Transconductance efficiency of a nanosheet mirror: limits and scaling

Student: A wider transistor has more transconductance. So gm/I must depend on width, and a formula in i alone looks wrong.

Lecturer: Let's fix the model first. It has an n-channel, an undoped body thin enough for one potential ψ across each section, Boltzmann statistics, constant mobility μ, a long channel of length L and no series resistance. W is the total gated perimeter, C the gate capacitance per gated area, Q the magnitude of mobile charge per gated area, and φ = kT/q. The electron quasi-Fermi potential V is zero at the source. Then

Q = C(VG − V0 − ψ), Q = Q0 exp[(ψ − V)/φ].

Eliminating ψ gives

VG − V0 − V = Q/C + φ ln(Q/Q0).

At fixed temperature, V0 and Q0 merely shift the gate-voltage axis. They drop out of gm = dI/dVG once I is specified.

Student: What remains?

Lecturer: In saturation, where the drain charge is set to zero, I, gm, φ and β = μCW/L remain. Their units are A, A/V, V and A/V². Four quantities in two independent units leave two groups:

G = φ gm/I and i = I/(2βφ²).

So G is a function of i. Width does matter, through i.

Student: Dimensions can't give you the function.

Lecturer: Transport does. From I = μWQ dV/dx and the charge law,

I = −μW(Q/C + φ) dQ/dx.

The first term is drift, the second diffusion. Integrate from source charge Qs = 2Cφu to zero:

I = 2βφ²(u² + u), so i = u² + u.

At the source, dVG/du = φ(2 + 1/u), while dI/du = 2βφ²(1 + 2u). Dividing gives gm = 2βφu, hence G = 1/(1 + u). With the positive root u = [√(1 + 4i) − 1]/2,

gm/I = (q/kT) · 2/[1 + √(1 + 4i)].

Student: Then what happens at the two ends?

Lecturer: Expand the root:

i → 0: G = 1 − i + O(i²)
i → ∞: G = 1/√i − 1/(2i) + O(i^(−3/2)).

At i = 0.1, G is 0.916 and the first form gives 0.900. At i = 10, G is 0.270 and the second gives 0.266.

Student: Translate that into things I can change.

Lecturer: Hold everything else fixed, and use i = IL/(2μCWφ²).

Small I or L, or large μ, C or W:
gm/I ≈ 1/φ − IL/(2μCWφ³).

Large I or L, or small μ, C or W:
gm/I ≈ √[2μCW/(LI)] − μCWφ/(LI).

Each parameter crosses over where i = 1. For example, W* = IL/(2μCφ²) and L* = 2μCWφ²/I.

Student: Temperature should be easier. Cool the mirror and gm/I grows as 1/T without bound.

Lecturer: At fixed i, yes. At fixed I and β, no, because i grows as 1/T². Rewrite the result as

gm/I = 2/[φ + √(φ² + 2I/β)].

For high T it tends to 1/φ − I/(2βφ³). For low T, within the same premises, it tends to √(2β/I) − βφ/I, which is finite. The crossover is T* = (q/k)√[I/(2β)].

Student: Why call i = 1 the crossover? Diffusion might still dominate there.

Lecturer: It does. There are three distinct markers:

i = 3/4: the local exponent d ln G/d ln i = −u/(1 + 2u) is −1/4, midway between its limits 0 and −1/2.
i = 1: the leading asymptotes 1 and 1/√i meet.
i = 2: drift u² equals diffusion u, and G = 1/2.

At i = 1, G = 0.618. The two corrected expansions give 0 and 1/2, so use the full formula.

G is plotted against i on logarithmic axes, together with the smaller of its two leading asymptotes, 1 and 1/√i; no other parameter has to be fixed. The full curve rounds off the corner at i = 1, where the relative gap is widest, and approaches the asymptotes on either side.

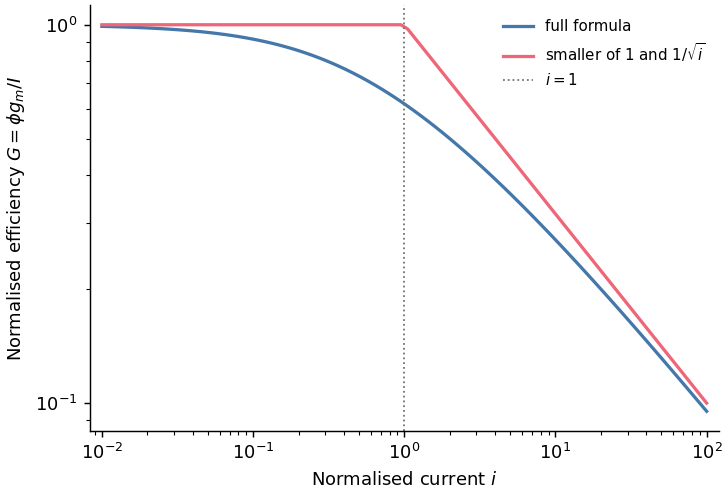

Student: Now give me an actual mirror.

Lecturer: Take a model at 300 K with assumed values throughout: 3 sheets, each 20 nm wide and 5 nm thick, gated all round; L = 500 nm; μ = 200 cm²/(V s); and an insulator of relative permittivity 4 and thickness 1 nm, with C taken as planar. Then W = 150 nm, and i = 1 requires

I = 284 nA
gm/I = 23.9 V⁻¹
gm = 6.79 µA/V.

Cooling at this current, with β fixed, raises gm/I towards 38.7 V⁻¹.

Student: High efficiency sounds ideal for a mirror.

Lecturer: Check the mismatch. If the output device's threshold is higher by δ, its current changes to first order by δI/I = −(gm/I)δ. An assumed δ of 2 mV lowers the output by 4.78 %.

Student: So lengthen both devices and halve the error?

Lecturer: At the same current and δ, halving G means doubling 1 + u. That takes i to 7.24, so L must grow by a factor of 7.24, to 3620 nm. The charge law then sets the price: the gate voltage rises by 117 mV.